\section*{The question and the premises}

A short light pulse at $t=0$ lifts some impurity ions of a solid, the donors, into an excited level. A donor can decay on its own, or it can pass its energy to a nearby unexcited impurity, an acceptor. The task is to find how the donor light fades when the acceptors sit at random places. The derivation rests on five premises.
\begin{enumerate}
\item A donor without acceptors leaves its excited level at the constant rate $1/\tau$.
\item An acceptor at distance $r$ adds the transfer rate
\begin{equation}
w(r)=\frac{1}{\tau}\left(\frac{R_0}{r}\right)^{s},
\label{eq:w}
\end{equation}
and the rates of different acceptors add.
\item Energy does not hop between donors and does not return from an acceptor. An acceptor stays available throughout the decay.
\item Acceptors are fixed points, placed independently of each other and of the donor, with uniform probability in space. Their mean number density is $c$. No smallest distance is imposed.
\item The intensity $I(t)$ is proportional to the number of excited donors. There are so many donors that their surviving fraction equals the average over acceptor positions.
\end{enumerate}

Setting $r=R_0$ in (\ref{eq:w}) gives $w=1/\tau$, so $R_0$ is the distance at which one acceptor competes equally with the donor's own decay. The exponent $s$ follows from the interaction. The coupling of a multipole of order $l_1$ to one of order $l_2$ varies as $r^{-(l_1+l_2+1)}$. Fermi's golden rule squares it, so $s=2(l_1+l_2+1)$. Two dipoles give $s=6$, a dipole and a quadrupole give $s=8$, and two quadrupoles give $s=10$. The orientation factors are absorbed in a single constant $R_0$.

\section*{Step 1: one fixed surrounding}

\paragraph{Predict.} A donor has $N$ acceptors at the fixed distances $r_1,\dots,r_N$. Is its survival probability $p(t)$ a single exponential?

\paragraph{Answer.} Yes. By premises 1 to 3 the total loss rate does not depend on time, so
\begin{equation}
\frac{dp}{dt}=-\left[\frac1\tau+\sum_{j=1}^{N}w(r_j)\right]p,\qquad p(0)=1 .
\end{equation}
The solution is an exponential, and the exponential of a sum is a product:
\begin{equation}
p(t)=e^{-t/\tau}\prod_{j=1}^{N}e^{-t\,w(r_j)} .
\label{eq:p}
\end{equation}
Each acceptor contributes one factor, which depends on its own distance and on no other. This makes the average tractable.

\section*{Step 2: average over positions}

Place the donor at the centre of a ball of volume $V$ that holds $N=cV$ acceptors. By premise 4 each acceptor has the probability density $1/V$ in the ball.

\paragraph{Predict.} The average of a product is in general not the product of the averages. Why may the two be exchanged here?

\paragraph{Answer.} The positions are independent, so their joint density is the product $V^{-N}$. The $N$-fold integral of (\ref{eq:p}) splits into $N$ equal integrals:
\begin{equation}
\langle p(t)\rangle_V=e^{-t/\tau}\left[\frac1V\int_V e^{-t\,w(r)}\,d^3r\right]^{N}.
\label{eq:avg}
\end{equation}

The bracket tends to 1 for a large ball, because a typical acceptor is then far away, while the power $N$ grows. To follow this competition, separate the departure from 1:
\begin{equation}
\frac1V\int_V e^{-t\,w(r)}\,d^3r=1-\frac{J_V(t)}{V},\qquad
J_V(t)=\int_V\left[1-e^{-t\,w(r)}\right]d^3r .
\label{eq:JV}
\end{equation}
The integrand of $J_V$ is the probability that an acceptor at distance $r$, acting alone, would have taken the energy by time $t$. Thus $J_V$ is an effective capture volume that grows with time.

\section*{Step 3: let the solid become large}

\paragraph{Predict.} Replace $1/V$ by $c/N$. What does the $N$th power become as $N\to\infty$ at fixed $c$, if $J_V$ tends to a finite value $J$?

\paragraph{Answer.} It becomes an exponential. Since $\ln(1-\epsilon)/\epsilon\to-1$ as $\epsilon\to0$,
\begin{equation}
N\ln\left(1-\frac{cJ_V}{N}\right)\to -cJ ,
\end{equation}
and therefore
\begin{equation}
\frac{I(t)}{I_0}=\exp\left[-\frac t\tau-c\,J(t)\right],\qquad
J(t)=4\pi\int_0^\infty\left[1-e^{-t\,w(r)}\right]r^2\,dr ,
\label{eq:poisson}
\end{equation}
where $I_0=I(0)$.

The limit requires $J$ to be finite. Near $r=0$ the bracket is at most 1, so the integrand is at most $r^2$ and causes no divergence. At large $r$ the inequality $1-e^{-y}\le y$ bounds the integrand by a constant times $r^{2-s}$. This is integrable at infinity when $s>3$, a condition that 6, 8 and 10 all meet.

\section*{Step 4: the radial integral}

Introduce the reduced time $x=t/\tau$ and the variable
\begin{equation}
y=t\,w(r)=x\left(\frac{R_0}{r}\right)^{s},
\qquad\mbox{so that}\qquad
r^3=R_0^3\,x^{3/s}\,y^{-3/s}.
\label{eq:y}
\end{equation}

\paragraph{Predict.} Before doing the integral, find how $J$ depends on time from (\ref{eq:y}) alone.

\paragraph{Answer.} Time enters through the length $R_0x^{1/s}$. A volume built from it scales as $R_0^3x^{3/s}$, so $J$ must be a pure number times this volume. The remaining work is to find that number.

Integrate by parts, with $4\pi r^2\,dr=d(4\pi r^3/3)$:
\begin{equation}
J=\left[\frac{4\pi r^3}{3}\left(1-e^{-y}\right)\right]_{r=0}^{r=\infty}
-\int_0^\infty\frac{4\pi r^3}{3}\,e^{-y}\,\frac{dy}{dr}\,dr .
\end{equation}
The boundary term vanishes at $r=0$ because of $r^3$. At infinity it is bounded by a constant times $r^{3-s}$, which tends to zero for $s>3$.

In the remaining integral $y$ falls from $\infty$ to 0 while $r$ rises from 0 to $\infty$. Reversing the limits cancels the minus sign:
\begin{equation}
J=\int_0^\infty\frac{4\pi r^3}{3}\,e^{-y}\,dy
=\frac{4\pi R_0^3}{3}\,x^{3/s}\int_0^\infty y^{-3/s}e^{-y}\,dy .
\end{equation}
The gamma function is defined by $\Gamma(z)=\int_0^\infty y^{z-1}e^{-y}\,dy$ for $z>0$. Here $z-1=-3/s$, so
\begin{equation}
J(t)=\frac{4\pi R_0^3}{3}\,\Gamma\left(1-\frac3s\right)\left(\frac t\tau\right)^{3/s}.
\label{eq:J}
\end{equation}

\section*{Step 5: the decay law}

Define the critical density
\begin{equation}
c_0=\frac{3}{4\pi R_0^3}.
\label{eq:c0}
\end{equation}
The ratio $c/c_0=4\pi R_0^3c/3$ is the mean number of acceptors within $R_0$ of a donor. Inserting (\ref{eq:J}) in (\ref{eq:poisson}) gives the Inokuti--Hirayama law
\begin{equation}
I(t)=I_0\exp\left[-\frac t\tau-\Gamma\left(1-\frac3s\right)\frac{c}{c_0}\left(\frac t\tau\right)^{3/s}\right],\qquad s>3 .
\label{eq:IH}
\end{equation}
For the three multipole cases the constants are as follows.
\begin{center}
\begin{tabular}{lcc}
Coupling & Power of $t/\tau$ & $\Gamma(1-3/s)$\\ \hline
Dipole--dipole, $s=6$ & $1/2$ & 1.772\\
Dipole--quadrupole, $s=8$ & $3/8$ & 1.435\\
Quadrupole--quadrupole, $s=10$ & $3/10$ & 1.298
\end{tabular}
\end{center}

\section*{Step 6: why the decay is not exponential}

Every single donor decays exponentially, as Step 1 showed, yet (\ref{eq:IH}) is not an exponential in $t$. The apparent decay rate $k=-d\ln I/dt$ explains the difference. With $g=\Gamma(1-3/s)\,c/c_0$,
\begin{equation}
k(t)=\frac1\tau\left[1+\frac3s\,g\left(\frac t\tau\right)^{3/s-1}\right].
\label{eq:k}
\end{equation}

\paragraph{Predict.} Does $k$ rise or fall with time, and which donors are responsible?

\paragraph{Answer.} It falls, because $3/s-1$ is negative. Let $K$ be the total loss rate of one donor, which differs from donor to donor. The surviving fraction is $\langle e^{-Kt}\rangle$, and for $t>0$
\begin{equation}
k=\frac{\langle K e^{-Kt}\rangle}{\langle e^{-Kt}\rangle},\qquad
\frac{dk}{dt}=-\left[\frac{\langle K^2e^{-Kt}\rangle}{\langle e^{-Kt}\rangle}-k^2\right].
\end{equation}
The first expression is the mean of $K$ among the survivors, and the bracket is its variance among them. Donors with close acceptors have large $K$ and drop out early, so the mean rate of those that remain decreases. Differentiating (\ref{eq:k}) gives this variance explicitly:
\begin{equation}
-\frac{dk}{dt}=\frac{1}{\tau^2}\,\frac3s\left(1-\frac3s\right)g\left(\frac t\tau\right)^{3/s-2}>0 .
\end{equation}

As $t\to0$ the rate (\ref{eq:k}) diverges. The cause lies in premise 4: the initial mean transfer rate is $c\int w\,d^3r$, whose integrand near the donor varies as $r^{2-s}$ and is not integrable at $r=0$ for $s>3$. The intensity itself stays finite and starts at $I_0$.

\section*{Step 7: acceptors in a plane or on a line}

Let donor and acceptors lie in a space of $d$ dimensions, with $c_d$ acceptors per unit $d$-dimensional volume. A ball of radius $r$ has the volume $v_dr^d$, where $v_1=2$, $v_2=\pi$ and $v_3=4\pi/3$.

\paragraph{Predict.} The power of time becomes $d/s$. What else in (\ref{eq:IH}) must change?

\paragraph{Answer.} Steps 1 to 3 carry over with $d^dr$ in place of $d^3r$. In Step 4 the volume $4\pi r^3/3$ is replaced by
\begin{equation}
v_dr^d=v_dR_0^d\,x^{d/s}\,y^{-d/s}.
\end{equation}
The power of $y$ sets the argument of the gamma function, so this argument changes together with the power of time. The critical density changes as well:
\begin{equation}
\frac{I(t)}{I_0}=\exp\left[-\frac t\tau-\Gamma\left(1-\frac ds\right)\frac{c_d}{c_{0,d}}\left(\frac t\tau\right)^{d/s}\right],\qquad
c_{0,d}=\frac{1}{v_dR_0^d},\qquad s>d .
\end{equation}
A plane has $c_{0,2}=1/(\pi R_0^2)$, and a line has $c_{0,1}=1/(2R_0)$.

The condition $s>d$ is essential. For $0\le y\le1$ one has $1-e^{-y}\ge y/2$, so at large $r$ the integrand of $J_V$ is at least a constant times $r^{d-1-s}$. For $s\le d$ its integral grows without bound as the solid grows. Since $(1-cJ_V/N)^N\le e^{-cJ_V}$, the surviving fraction then tends to zero at every $t>0$.

\section*{Illustration: Tb$^{3+}$ in a phosphosilicate glass}

Take a model phosphosilicate glass layer doped with Tb$^{3+}$ and treat it as unbounded in all three directions. The donors are ions excited to the $^5D_3$ level. The model assumes that a donor leaves this level by transfer to Tb$^{3+}$ ions in the ground state, which are the acceptors. The pulse is taken to be so weak that the acceptor density keeps its given value $c=0.1$ nm$^{-3}$. The assumed parameters are $\tau=1$ ms, $R_0=1.2$ nm and dipole--dipole coupling, $s=6$.

Equation (\ref{eq:c0}) gives $c_0=0.138$ nm$^{-3}$ and hence $c/c_0=0.724$. With $\Gamma(1/2)=\sqrt\pi$ the law becomes
\begin{equation}
\frac{I(t)}{I_0}=\exp\left[-x-g\sqrt{x}\right],\qquad
g=\sqrt\pi\,\frac{c}{c_0}=1.28,\qquad x=\frac t\tau .
\label{eq:tb}
\end{equation}

\paragraph{Predict.} At what time $t_e$ has the light fallen to $1/e$ of its initial value?

\paragraph{Answer.} The exponent must equal $-1$, so $x+g\sqrt x=1$. This is a quadratic equation in $\sqrt x$, and its positive root gives
\begin{equation}
t_e=\tau\left(\frac{\sqrt{g^2+4}-g}{2}\right)^2=0.299\ \mathrm{ms}.
\end{equation}
The two terms in the exponent are equal at $x=g^2$, that is at 1.65 ms. Before that time the transfer term is the larger one, and $t_e$ lies in this range. Equation (\ref{eq:tb}) gives the following decay.
\begin{center}
\begin{tabular}{ccc}
$t$ (ms) & $e^{-t/\tau}$, no acceptors & $I(t)/I_0$, with acceptors\\ \hline
0.1 & 0.905 & 0.603\\
0.5 & 0.607 & 0.245\\
1.5 & 0.223 & 0.0464
\end{tabular}
\end{center}

The total light, relative to that of isolated donors with the same $I_0$, is $\Phi=\int_0^\infty e^{-x-g\sqrt x}\,dx$. Put $x=u^2$ and write $2u=(2u+g)-g$. The first part integrates to 1. Completing the square in the second part gives
\begin{equation}
\Phi=1-g\,e^{g^2/4}\int_{g/2}^{\infty}e^{-v^2}\,dv
=1-\frac{\sqrt\pi}{2}\,g\,e^{g^2/4}\,\mathrm{erfc}\left(\frac g2\right)=0.375,
\end{equation}
where $\mathrm{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-v^2}\,dv$. In this model, transfer to randomly placed Tb$^{3+}$ ions removes more than half of the $^5D_3$ light.

The plot below shows the decay (\ref{eq:tb}) on a logarithmic intensity scale for the given acceptor density, for half and twice that density, and without acceptors, with $\tau=1$ ms, $R_0=1.2$ nm and $s=6$ held fixed. Without acceptors the decay is a straight line. With acceptors it falls most steeply at the start and then bends towards a gentler slope, and a higher density lowers the whole curve after $t=0$.

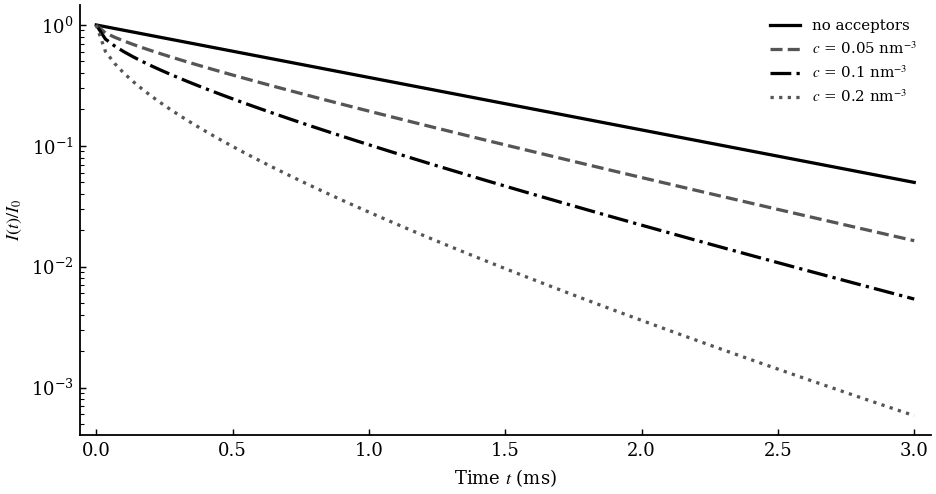

